## Appendix: Configurational entropy and the vacancy limit of the effective work function

### 1. The limit and its premises

In a Pt/HfO₂/SiO₂/Si stack, an oxygen atom that leaves the HfO₂ near the gate can oxidise the silicon substrate. The vacancy left behind gives two electrons to the platinum. With the electrons written in the gate, the reaction is

$$
\mathrm{O_O}+\tfrac12\,\mathrm{Si}\;\rightarrow\;\mathrm{V_O^{2+}}+2e^-_{\text{gate}}+\tfrac12\,\mathrm{SiO_2}.
$$

Three energies fix its cost.

- $G$ is the free energy needed to form a neutral vacancy and to bring its oxygen into SiO₂ at the substrate. It contains the vibrational terms but not the entropy of distributing vacancies over sites.
- $E_d$ is the mean depth of the two vacancy electrons, so lifting both to the vacuum level costs $2E_d$. The relaxation of the lattice on ionisation is included.
- $\Phi$ is the effective work function, the depth of the gate Fermi level.

Depths are positive downward and are measured from the local vacuum level of the HfO₂ at the plane of the vacancies. Placing the two electrons at the gate Fermi level returns $2\Phi$. Apart from configurational entropy, one further vacancy therefore costs

$$
\Delta g = G+2E_d-2\Phi .
\tag{1}
$$

This cost is negative for a large $\Phi$. Each transfer leaves positive charge in the oxide and negative charge on the gate, which lowers the vacuum level of the oxide relative to the gate Fermi level and so reduces $\Phi$. Generation stops at $\Delta g=0$, where

$$
\Phi_{\text{lim}}=E_d+\frac G2 .
\tag{2}
$$

The assumption examined here is that $\Delta g$ contains no configurational entropy. The other premises are kept throughout:

1. The vacancies lie on one plane of equivalent oxygen sites, at distance $d$ from the gate and with $N_s$ sites per area. A fraction $\theta$ of the sites is vacant.
2. Every vacancy has lost both electrons and has no electronic degeneracy.
3. The vacancy charge acts as a laterally uniform sheet, its countercharge lies on the gate surface, and the field beyond the sheet is zero (flat band).
4. Vacancies are distributed at random over the sites.
5. Silicon and SiO₂ are both present as pure phases, so the sink contributes no entropy of mixing.

### 2. Where the assumption enters

Let $\Phi_0$ be the effective work function before any vacancy forms. The sheet charge density is $2eN_s\theta$, and the field between gate and sheet is $2eN_s\theta/(\varepsilon\varepsilon_0)$, with $\varepsilon$ the relative permittivity of that layer. Hence

$$
\Phi=\Phi_0-U\theta,\qquad 
U=\frac{2e^2N_sd}{\varepsilon\varepsilon_0}.
\tag{3}
$$

The energy $U$ is the reduction of $\Phi$ that a fully vacant plane would cause.

The field energy per area is $(2eN_s\theta)^2d/(2\varepsilon\varepsilon_0)$. Division by $N_s$ gives $U\theta^2$ per site. Without configurational entropy, the free energy per site is thus

$$
f_0(\theta)=\theta\left[G-2(\Phi_0-E_d)\right]+U\theta^2 .
\tag{4}
$$

Its derivative is $G-2(\Phi_0-U\theta-E_d)$, which is the cost in Eq. (1) at the actual value of $\Phi$. The minimum lies at

$$
\theta_0=\frac{\Phi_0-\Phi_{\text{lim}}}{U}
\tag{5}
$$

when this number is between 0 and 1. Equation (3) then gives $\Phi=\Phi_{\text{lim}}$, whatever $\Phi_0$ is within that range. For $\Phi_0<\Phi_{\text{lim}}$ the minimum is at $\theta=0$, and $\Phi=\Phi_0$. The entropy-free result is therefore a rise with unit slope followed by a flat plateau.

The assumption enters at the step $\Delta g=0$. That condition makes a vacancy equally costly in an almost intact plane and in a heavily depleted one, apart from the electrostatic term. The number of places open to the vacancy does not appear.

### 3. The equilibrium with entropy restored

On $M$ sites, $n$ vacancies can be arranged in $\binom Mn$ ways. One more vacancy multiplies this number by

$$
\frac{\binom{M}{n+1}}{\binom Mn}=\frac{M-n}{n+1}
\;\longrightarrow\;\frac{1-\theta}{\theta},
\tag{6}
$$

where the limit is that of large $M$ at fixed $\theta=n/M$, with $0<\theta<1$. By Boltzmann's relation the free energy of adding a vacancy gains the term $-k_BT\ln[(1-\theta)/\theta]$. The equilibrium condition becomes

$$
G+2E_d-2\Phi+k_BT\ln\frac{\theta}{1-\theta}=0 .
\tag{7}
$$

With the abbreviation $\Lambda(\theta)=\ln[\theta/(1-\theta)]$ this reads

$$
\Phi=\Phi_{\text{lim}}+\frac{k_BT}{2}\,\Lambda(\theta),
\qquad
\theta=\frac{\Phi_0-\Phi}{U}.
\tag{8}
$$

The factor 1/2 arises because one vacancy supplies one configurational term but two electrons.

The same condition follows from minimising

$$
f(\theta)=f_0(\theta)+k_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].
\tag{9}
$$

The second derivative, $2U+k_BT/[\theta(1-\theta)]$, is positive. The first derivative tends to $-\infty$ at $\theta\to0$ and to $+\infty$ at $\theta\to1$. There is thus one equilibrium, and it is a minimum.

For $\theta<1/2$ the logarithm is negative, and $\Phi$ lies below $\Phi_{\text{lim}}$. Entropy favours additional vacancies, whose charge lowers the effective work function further. Equation (2) remains an upper bound in this range, but it is no longer the equilibrium value.

### 4. The first correction

Elimination of $\Phi$ from Eq. (8) gives an equation for the vacant fraction:

$$
\theta+\tau\Lambda(\theta)=\theta_0,\qquad 
\tau=\frac{k_BT}{2U}.
\tag{10}
$$

Take $0<\theta_0<1$ and expand in $\tau$ at fixed $\theta_0$. To first order, $\theta=\theta_0-\tau\Lambda(\theta_0)$. Inserting this into $\Lambda(\theta)$, with $\Lambda'(\theta)=1/[\theta(1-\theta)]$, gives the next order:

$$
\theta=\theta_0-\tau\Lambda(\theta_0)
+\tau^2\frac{\Lambda(\theta_0)}{\theta_0(1-\theta_0)}+O(\tau^3).
\tag{11}
$$

Since $\Phi-\Phi_{\text{lim}}=U(\theta_0-\theta)$, the effective work function is

$$
\Phi=\Phi_{\text{lim}}
+\underbrace{\frac{k_BT}{2}\ln\frac{\theta_0}{1-\theta_0}}_{\delta_1}
\underbrace{-\frac{(k_BT)^2}{4U}\,
\frac{\Lambda(\theta_0)}{\theta_0(1-\theta_0)}}_{\delta_2}
+\dots
\tag{12}
$$

The term $\delta_1$ is the first correction. Apart from constants, it needs the temperature and the vacant fraction already predicted by the entropy-free theory.

For $\theta_0\neq1/2$ the ratio of the two terms is

$$
\frac{\delta_2}{\delta_1}=-\rho_0,\qquad
\rho_0=\frac{k_BT}{2U\theta_0(1-\theta_0)} .
\tag{13}
$$

The expansion thus requires a small $\rho_0$, and not merely a small $k_BT/U$.

For $0<\theta_0<1/2$, the sign of the remaining error can be settled without the series. The left side of Eq. (10) increases with $\theta$. At $\theta=\theta_0$ it is smaller than $\theta_0$, because $\Lambda(\theta_0)<0$. At $\theta=1/2$ it equals $1/2$, which is larger than $\theta_0$. The solution therefore obeys $\theta_0<\theta<1/2$, and

$$
\delta_1<\Phi-\Phi_{\text{lim}}<0 .
\tag{14}
$$

The first correction has the right sign and overstates the lowering. The reason is configurational: $\delta_1$ evaluates the logarithm in Eq. (8) at $\theta_0$, whereas the actual vacant fraction $\theta$ is larger, and the entropy gained by adding a vacancy is smaller there.

### 5. Size in the Pt/HfO₂/SiO₂/Si stack

The compiled work function of Pt(111) is 5.91 eV (Tran 2019, temperature not stated). The model takes this value for $\Phi_0$, which assumes a (111) gate surface, no other interface dipole and no change with temperature. The oxygen exchange is evaluated at 1000 K. The remaining parameters are assumed:

| Parameter of the model | Assumed value |
|---|---:|
| Vacancy and sink free energy $G$ | 1.2 eV |
| Mean electron depth $E_d$ | 4.2 eV |
| Site density $N_s$ | 10¹⁵ cm⁻² |
| Distance $d$ from the gate | 0.5 nm |
| Relative permittivity $\varepsilon$ | 20 |

The results below are those of this model stack.

Equation (2) gives $\Phi_{\text{lim}}$ = 4.80 eV, and Eq. (3) gives $U$ = 9.05 eV. The entropy-free vacant fraction is $\theta_0$ = 0.123. With $k_BT$ = 86.2 meV, the first correction is

$\delta_1$ = −84.8 meV.

The second-order term is $\delta_2$ = 3.75 meV, and $\rho_0$ = 0.0442. Numerical solution of Eq. (10) gives $\theta$ = 0.132 and a total shift $\Phi-\Phi_{\text{lim}}$ of −81.3 meV. The effective work function is then 4.719 eV. The first correction alone overstates the magnitude of the shift by 4.3 percent.

The shift can also be expressed as a change in the reaction energy. Equation (8) has the form of Eq. (2) with $G$ replaced by

$$
G_{\text{eff}}=G-k_BT\ln\frac{1-\theta}{\theta}.
\tag{15}
$$

In the model stack the reduction of $G$ is 0.163 eV. The areal density of vacancies rises from 1.23 × 10¹⁴ cm⁻² without entropy to 1.32 × 10¹⁴ cm⁻² with it.

### 6. The plateau acquires a slope

Entropy also makes the final effective work function depend on the initial one. Differentiation of Eq. (8) with respect to $\Phi_0$ gives

$$
\frac{d\Phi}{d\Phi_0}=\frac{\rho}{1+\rho},\qquad
\rho=\frac{k_BT}{2U\theta(1-\theta)} .
\tag{16}
$$

The entropy-free plateau has slope zero. For the model Pt gate the slope is 0.0400. A gate with a larger $\Phi_0$ thus retains a small part of its advantage, set by $\rho$.

The next table applies the same oxide parameters and temperature to three model gates with chosen values of $\Phi_0$, and to the Pt gate. The shifts are relative to $\Phi_{\text{lim}}$, and the last column comes from the numerical solution of Eq. (10).

| $\Phi_0$ (eV) | $\theta_0$ | $\delta_1$ (meV) | $\delta_1+\delta_2$ (meV) | Full shift (meV) |
|---:|---:|---:|---:|---:|
| 5.0 | 0.0221 | −163 | −127 | −140 |
| 5.3 | 0.0553 | −122 | −111 | −113 |
| 5.6 | 0.0884 | −101 | −94.6 | −95.2 |
| 5.91 | 0.123 | −84.8 | −81.0 | −81.3 |

The lowering grows as $\Phi_0$ approaches $\Phi_{\text{lim}}$ from above, because fewer vacancies are then required and each has more free sites per vacancy. At $\Phi_0=\Phi_{\text{lim}}$ one has $\theta_0=0$, and $\delta_1$ diverges. The full equation stays finite:

$$
U\theta=\frac{k_BT}{2}\ln\frac{1-\theta}{\theta}.
\tag{17}
$$

Replacing $1-\theta$ by 1 on the right increases the solution and makes it explicit. The lowering at this edge therefore obeys

$$
\Phi_{\text{lim}}-\Phi<\frac{k_BT}{2}\,
W\!\left(\frac{2U}{k_BT}\right),
\tag{18}
$$

where $W$ is the principal Lambert function, defined for positive argument by $W(z)e^{W(z)}=z$ and $W(z)>0$. The bound is 171 meV, and the numerical solution of Eq. (17) gives 170 meV.

This edge is also where entropy lowers the effective work function most, relative to the entropy-free theory. Below the edge the lowering is $U\theta$, which increases with $\Phi_0$. Above it the lowering is $\Phi_{\text{lim}}-\Phi$, which decreases with $\Phi_0$ by Eq. (16). The sharp corner between the two entropy-free branches is thereby rounded.

The initial effective work function $\Phi_0$ is varied in the figure, which shows the equilibrium $\Phi$ with and without configurational entropy at fixed $T$ = 1000 K, $\Phi_{\text{lim}}$ = 4.80 eV and $U$ = 9.05 eV. The two curves are furthest apart at the corner, $\Phi_0=\Phi_{\text{lim}}$. Beyond it the curve with entropy rises slowly towards the flat plateau but stays below it.

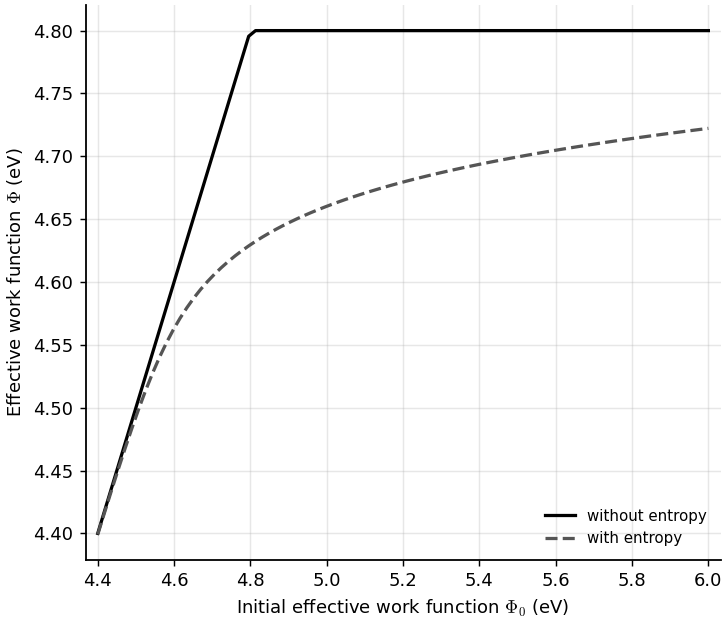

### 7. Dependence on the assumed parameters

The site density, the distance and the permittivity enter through $U$. Doubling $U$ halves $\theta_0$ and changes the first correction by

$$
\delta_1(2U)-\delta_1(U)=
-\frac{k_BT}{2}\ln\frac{2-\theta_0}{1-\theta_0}.
\tag{19}
$$

For the model stack this change is −32.8 meV. Its magnitude is smaller than that of $\delta_1$ itself, so doubling $N_sd/\varepsilon$ in the model stack increases the magnitude of $\delta_1$ by less than a factor of two.

The energies $G$ and $E_d$ enter through $\Phi_{\text{lim}}$. At fixed $\Phi_0$, $U$ and $T$,

$$
\frac{\partial\delta_1}{\partial\Phi_{\text{lim}}}=-\rho_0 .
\tag{20}
$$

To linear order, raising $\Phi_{\text{lim}}$ by 0.1 eV changes $\delta_1$ by −4.42 meV in the model stack. An error in $G$ or $E_d$ therefore moves the limit itself by more than it moves the entropy correction. At fixed $G$, $E_d$, $\Phi_0$ and $U$, the first correction is proportional to the absolute temperature of the oxygen exchange.